# How the favoured dot period responds to a change in the stack

Dear Marta,

Your InAs dots lie under a GaAs spacer of 15 nm. If the buried dots sit at random, the strain they send to the surface favours a lateral period of 94.2 nm in the next layer. This is the result of an elastic model, $\Lambda=2\pi H$ with $H$ the spacer thickness. The question is how this period moves, in sign and in size, when one thing is changed:

1. the spacer grows to 20 nm;
2. the buried layer holds twice as many dots;
3. the dots acquire a lateral width;
4. a second buried layer lies below the first;
5. the buried dots form a square lattice.

For each change I reason out the sign first and then calculate the size.

## The model and its result

**Premises.** Dots and spacer form one isotropic, linear elastic half-space with a flat free surface and Poisson ratio $\nu$. Each dot is a point centre of dilatation at depth $H$. Its strength $P$ is the volume that it would push outward through any closed surface around it in an unbounded solid. The dot positions are independent and uniformly distributed, with $n$ dots per area. The density of new dots responds linearly to the surface strain $\varepsilon=\varepsilon_{xx}+\varepsilon_{yy}$, with the same factor at every wavevector. Fourier components are $f_q=\int f\,e^{-i\mathbf q\cdot\mathbf r}\,d^2r$, and $q=|\mathbf q|$.

**One dot.** Let $z$ point down from the surface. In an unbounded solid the displacement is $\mathbf u=\nabla\phi$ with $\phi=-P/(4\pi R)$, where $R$ is the distance from the dot. Above the dot, its lateral Fourier component is

$$\phi_q(z)=-\frac{P}{2q}\,e^{-q(H-z)} .$$

This field alone would leave tractions on the surface. An image field that decays with depth removes them. With $\mathbf q$ along $x$ and $w=q\phi_q(0)=-\tfrac12Pe^{-qH}$, the sum of both fields above the dot is

$$u_x=iw\left[e^{qz}+(3-4\nu-2qz)e^{-qz}\right]e^{iqx},$$

$$u_z=w\left[e^{qz}+(3-4\nu+2qz)e^{-qz}\right]e^{iqx}.$$

It satisfies the equilibrium equation $(1-2\nu)\nabla^2\mathbf u+\nabla(\nabla\cdot\mathbf u)=0$, and both the shear and the normal traction vanish at $z=0$. At the surface the amplitude of $u_x$ is $4(1-\nu)iw$. The strain amplitude is $iq$ times this:

$$\varepsilon_q=K(q)=2(1-\nu)P\,q\,e^{-qH}.$$

The factor $q$ suppresses long waves, because a uniform displacement carries no strain. The exponential suppresses short waves, because they decay on the way up. In real space the same strain reads

$$\varepsilon(r)=\frac{(1-\nu)P}{\pi}\,\frac{2H^2-r^2}{(r^2+H^2)^{5/2}} .$$

**A random layer.** The component of the whole layer is $K(q)\sum_j e^{-i\mathbf q\cdot\mathbf r_j}$. For $q\neq0$ in a large area the cross terms between different dots average to zero. The mean square per area is therefore

$$S(q)=nK^2=4(1-\nu)^2nP^2\,q^2e^{-2qH}.$$

Its derivative is proportional to $q(1-qH)e^{-2qH}$, which changes from positive to negative at $q^*=1/H$. By the favoured period I mean the wavelength of this strongest mode,

$$\Lambda=\frac{2\pi}{q^*}=2\pi H .$$

The total strain follows by integrating over the plane of wavevectors:

$$\langle\varepsilon^2\rangle=\frac1{2\pi}\int_0^\infty S(q)\,q\,dq=\frac{3(1-\nu)^2nP^2}{4\pi H^4}.$$

For a sense of scale, take the assumed values $P=$ 100 nm³, $\nu=$ 0.3 and $n=$ 10¹⁰ cm⁻². The root-mean-square (rms) strain at your surface is then 0.00152. None of these three values enters $\Lambda$.

**Two readings of an image.** $S(q)$ is the power per mode, which you obtain by averaging the squared Fourier transform of an image over directions. If you sum over each ring instead, you multiply by the circumference $2\pi q$. The product $q^3e^{-2qH}$ peaks at $q=3/(2H)$, which corresponds to 62.8 nm. Below I use the average.

The period is also a wavelength, not a neighbour distance. In a hexagonal lattice whose shortest reciprocal vectors have length $q^*$, neighbours are $2\Lambda/\sqrt3$ apart, which is 109 nm here.

## Change 1: a thicker spacer

**Reasoning.** A thicker spacer damps every wave more, and short waves most. The maximum must move to longer waves, so the period grows. The strain becomes weaker.

**Calculation.** Since $\Lambda$ is proportional to $H$, each added nanometre of spacer adds 6.28 nm of period. Going from 15 nm to 20 nm takes the period from 94.2 nm to 126 nm.

The amplitude of the strongest mode is proportional to $q^*e^{-q^*H}=1/(eH)$ and falls to 0.750 of its former value. The rms strain scales as $1/H^2$ and falls to 0.562 of its former value. It falls faster because the area of wavevectors that contributes also shrinks, as $1/H^2$.

## Change 2: twice as many buried dots

**Reasoning.** One might expect a denser layer to print a shorter period. But random positions carry no preferred distance: their spectrum is flat, and doubling $n$ raises it equally at every $q$. The maximum stays where it is. The strain grows, though by less than a factor of two, because the contributions add with random phases.

**Calculation.** $S$ doubles at every $q$. The period remains 94.2 nm, and the rms strain rises by the factor $\sqrt2$, or 1.41. Doubling $P$ instead would double the rms strain, again at constant period. Reversing the sign of $P$ changes neither quantity, since $S$ contains $P^2$.

Density can still act on the period indirectly, if you use the spacer to compensate. Suppose you double $n$ and want the old rms strain back. Then $\sqrt n/H^2$ must be constant, so $H$ must grow by $2^{1/4}$, to 17.8 nm. The period then rises to 112 nm, and this rise comes entirely from the spacer.

## Change 3: dots with a lateral width

**Reasoning.** Spreading the strength of a dot sideways blurs its strain. Blurring removes short waves before long ones, so the period must grow.

**Calculation.** Let each dot have the lateral profile $e^{-r^2/(2s^2)}/(2\pi s^2)$, with the same total strength and the same depth. Its Fourier factor is $e^{-q^2s^2/2}$, and the amplitude becomes proportional to

$$q\,e^{-qH-q^2s^2/2}.$$

Setting the logarithmic derivative to zero gives $1/q-H-qs^2=0$. The positive root leads to

$$\Lambda_s=\pi\left(H+\sqrt{H^2+4s^2}\right).$$

For small $s/H$ this is $2\pi H(1+s^2/H^2)$ to leading order, so the width enters quadratically. With an assumed $s=$ 5 nm, the full formula gives 104 nm, an increase of 10.1 percent.

You can undo the shift with a thinner spacer. Requiring $\Lambda_s$ at thickness $H'$ to equal $2\pi H$ gives

$$H'=H-\frac{s^2}{H}\qquad(s<H),$$

which is 13.3 nm for this width.

## Change 4: a second buried layer

Let another layer with the same $n$ and $P$ lie at depth $2H$. There are two cases: its dots sit exactly below those of the upper layer, or they are placed independently.

**Reasoning.** Alone, the deeper layer would favour $q=1/(2H)$. At $q=1/H$ the contribution of the upper layer is flat while that of the deeper layer already falls with $q$. The common maximum therefore lies at smaller $q$, and the period grows in both cases.

The shift is larger for aligned dots. Their amplitudes add, and the deeper layer enters with the relative weight $e^{-qH}$. For independent layers the powers add, and the relative weight is the smaller number $e^{-2qH}$.

**Calculation.** Write $x=qH$. For aligned dots the amplitude is proportional to $x(e^{-x}+e^{-2x})$, and its maximum obeys

$$(1-x)+(1-2x)e^{-x}=0 .$$

For independent layers the power is proportional to $x^2(e^{-2x}+e^{-4x})$, and its maximum obeys

$$(1-x)+(1-2x)e^{-2x}=0 .$$

Each left-hand side is positive for $x\le\tfrac12$, negative for $x\ge1$ and falling in between, so each equation has a single root. The roots are 0.758 for aligned dots and 0.870 for independent ones. With $\Lambda=2\pi H/x$, the periods are 124 nm and 108 nm.

## Change 5: a square lattice of buried dots

**Reasoning.** This change removes the premise of randomness. A lattice with period $L$ offers only its own reciprocal vectors, and the spacer can choose among those but cannot create others. The favoured period can no longer follow $H$ smoothly. It must stay fixed over a range of thickness and then jump.

**Calculation.** The reciprocal vectors have lengths $q_N=2\pi\sqrt N/L$ with $N=m^2+k^2$ for integers $m$ and $k$, so $N=1,2,4,5,8,\dots$ The wavelength of such a component is $L/\sqrt N$, and its strain amplitude is $K(q_N)/L^2$.

If $L<2\pi H$, even the shortest reciprocal vector lies beyond the maximum of $K$. The fundamental is then the strongest component, and the next layer favours the period $L$ itself.

A sufficiently wide lattice can favour a shorter period than $L$. Take an assumed $L=$ 180 nm. The table gives the amplitudes relative to the maximum of $K/L^2$ at the same spacer thickness, that is $x_Ne^{1-x_N}$ with $x_N=q_NH$.

| $N$ | Wavelength (nm) | Spacer 15 nm | Spacer 20 nm |
|---|---|---|---|
| 1 | 180 | 0.843 | 0.944 |
| 2 | 127 | 0.960 | 1.00 |
| 4 | 90 | 0.999 | 0.939 |
| 5 | 80.5 | 0.987 | 0.891 |

At 15 nm the component $N=4$ is the strongest, with half the lattice period. At 20 nm it is $N=2$, the diagonal component. Higher $N$ cannot win in either column, because $x_5>1$ and $xe^{-x}$ falls beyond $x=1$.

The jump occurs where two amplitudes are equal. For components $N<N'$ this happens at

$$H_{N,N'}=\frac{L\,\ln(N'/N)}{4\pi(\sqrt{N'}-\sqrt N)} ,$$

and above this thickness the component with smaller $N$ is the stronger. The pair 2 and 4 changes order at 16.9 nm, between your two spacers. The pair 1 and 2 does so at 24.0 nm and the pair 4 and 5 at 13.5 nm, both outside that interval. Between 15 nm and 20 nm there is thus one jump, from 90 nm to 127 nm. The sign agrees with Change 1, but the response is a step instead of a straight line.

Random dots give a period that rises steadily with the spacer, whereas the square lattice holds its period on plateaus and jumps between them. Both favoured periods are plotted against $H$ for point-like dots in a single buried layer, with the lattice period fixed at $L=$ 180 nm. The vertical lines mark your two spacers, and only one of the jumps lies between them.

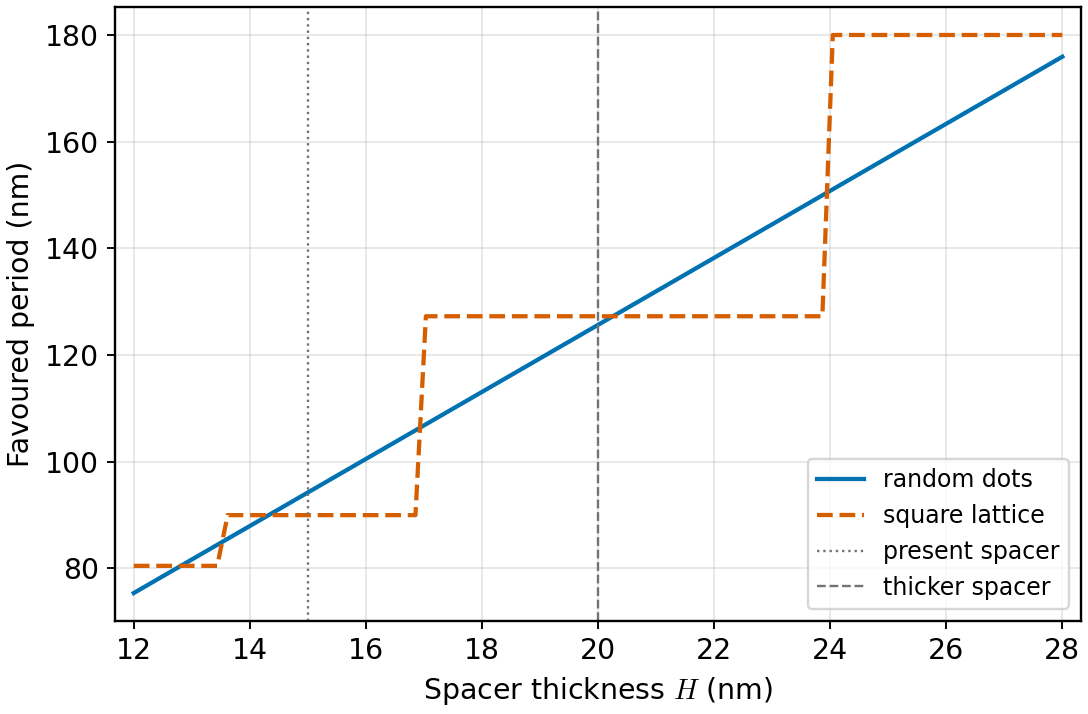

## The predictions together

Each row changes one thing in the random, point-like layer under 15 nm of spacer.

| Change | Favoured period (nm) | Shift (percent) |
|---|---|---|
| none | 94.2 | 0 |
| spacer of 20 nm | 126 | 33.3 |
| twice the dot density | 94.2 | 0 |
| lateral width $s=$ 5 nm | 104 | 10.1 |
| second layer, aligned | 124 | 31.9 |
| second layer, independent | 108 | 14.9 |
| square lattice, $L=$ 180 nm | 90 | −4.51 |

The spacer series and the density series together test the model: the first should give a straight line through the origin with slope $2\pi$, the second a constant period.

Yours,
Jonas